## Problem: which bit does an asymmetric cell recover?

The storage nodes of a cross-coupled cell have constant capacitances to ground, made unequal by the layout, and no capacitance between them. This is a model cell with assumed parameters: $C_1=$ 1.2 fF, $C_2=$ 0.8 fF, metastable voltage $V_m=$ 0.4 V on both nodes. With $v_i=V_i-V_m$, the currents into the nodes are

$$C_1\dot v_1=-g v_1-\varphi(v_2),\qquad C_2\dot v_2=-g v_2-\varphi(v_1).$$

The function $\varphi$ is odd and continuous, with slope $g_m$ for $|v|\le w$ and slope $g_s$ beyond. Assumed values are $g_m=$ 50 µA/V, $g=$ 20 µA/V, $g_s=$ 5 µA/V and $w=$ 0.12 V.

At $t=0$ a disturbance ends and the cell is left to itself.

1. It starts at $V_1=$ 0.48 V, $V_2=$ 0.495 V. Which node ends high?
2. With the same $V_1$, at which $V_2$ does the outcome change?
3. Which node ends high from $V_1=$ 0.62 V, $V_2=$ 0.49 V?

## Solution, with comments in the margin

**"The flow preserves the order."** Say that $P$ *dominates* $Q$ if $P_1\ge Q_1$ and $P_2\le Q_2$. For two solutions put $x=P_1-Q_1$ and $y=Q_2-P_2$. Subtracting their equations gives

$$C_1\dot x=-gx+k_1y,\qquad C_2\dot y=-gy+k_2x,$$

where $k_1,k_2$ are average slopes of $\varphi$, so they lie between $g_s$ and $g_m$ and are positive. Set $X=e^{gt/C_1}x$ and $Y=e^{gt/C_2}y$. Then $\dot X=pY$ and $\dot Y=qX$ with $p,q>0$. Integrating and substituting repeatedly produces a series of nonnegative terms if $X(0),Y(0)\ge0$. Hence dominance persists. If $P\ne Q$ at the start, both inequalities are strict for $t>0$.

The capacitances enter as positive divisors, so their inequality cannot break the order.

**"The stored states."** Since $g_m>g>g_s$, the equation $gv=\varphi(v)$ has one positive root,

$$v_*=w\,\frac{g_m-g_s}{g-g_s}=\text{0.360 V}.$$

Call $A$ the state $(v_*,-v_*)$, node 1 high, and $B$ its mirror image. Let $K$ be the quadrant $v_1>0>v_2$. An equilibrium $(x,-y)$ in $K$ needs $gx=\varphi(y)$ and $gy=\varphi(x)$. As $\varphi$ increases, $x>y$ would imply $y>x$, and conversely; so $x=y=v_*$.

From $(a,-a)$ with $0<a<v_*$, $v_1$ initially rises and $v_2$ falls. Comparing the solution with its own time-shifted copy shows that this continues. It is dominated by $A$, so it converges, and its limit is $A$. From $(b,-b)$ with $b>v_*$ the solution descends to $A$ in the same way. Every point of $K$ lies between two such starts, so all of $K$ goes to $A$. By symmetry of the argument, $v_1<0<v_2$ goes to $B$.

**"Hence the separatrix rises."** The separatrix is the set of starts that settle at the metastable point. Order alone does not give its slope; the linear flow there is also needed. For $|v_1|,|v_2|\le w$, a straight solution $v_2=sv_1$ requires

$$s=\frac{\dot v_2}{\dot v_1}=r\,\frac{1+\kappa s}{\kappa+s},\qquad r=\frac{C_1}{C_2},\quad \kappa=\frac{g}{g_m},$$

that is, $s^2+\kappa(1-r)s-r=0$. The roots have product $-r$, so one is positive:

$$s=\tfrac12\left[\kappa(r-1)+\sqrt{\kappa^2(r-1)^2+4r}\right].$$

Its rate is $-(g+g_ms)/C_1<0$. The determinant $(g^2-g_m^2)/(C_1C_2)$ is negative, so the other direction grows. A solution that stays near the metastable point forever must therefore lie on the rising line.

Now let two distinct separatrix points be ordered by dominance. They remain distinct and ordered, yet both finally lie on the rising line, where no two distinct points are so ordered. This contradiction proves that $V_1$ and $V_2$ increase together along the whole separatrix: it is strictly increasing.

**"Which side is which?"** Take a start in the linear window with $v_1,v_2>0$ and $v_2<sv_1$. Both voltages fall, so it stays in the window while both are positive. Its growing component is nonzero, so it must leave this quadrant, and $v_2<sv_1$ forces it out through $v_2=0$ into $K$. It ends in $A$. With $v_2>sv_1$ it ends in $B$.

**Numbers.** Here $r=$ 1.50 and $\kappa=$ 0.400, so $s=$ 1.329. The decay time along the line is $C_1/(g+g_ms)=$ 13.9 ps.

1. The start has $v_1=$ 80 mV and $v_2=$ 95 mV, while $sv_1=$ 106 mV. Thus $v_2<sv_1$: **node 1 ends high**, although node 2 starts higher. With equal capacitances $s=1$, and node 2 would win.
2. The outcome changes at
$$V_2=V_m+s(V_1-V_m)=\text{0.5063 V},$$
which is 11.3 mV above the first start.
3. This start lies outside the linear window, but it dominates the first one. The first solution enters $K$, so the dominating solution is then in $K$ too. **Node 1 ends high**, with no further integration.

The plot below shows the separatrix in the part of the linear window above $V_m=$ 0.4 V, for this cell and for one with both capacitances equal to 0.8 fF, with $g=$ 20 µA/V and $g_m=$ 50 µA/V in both. Starts below a cell's line end with node 1 high, those above it with node 2 high. The first start lies between the two lines, so the unequal capacitances decide its outcome.

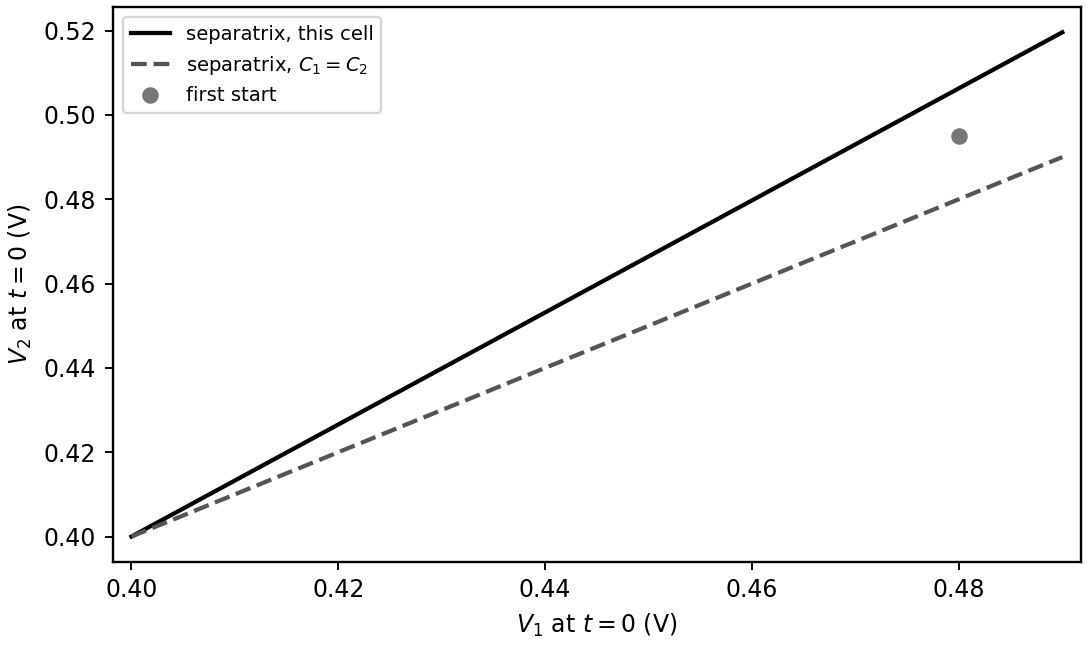

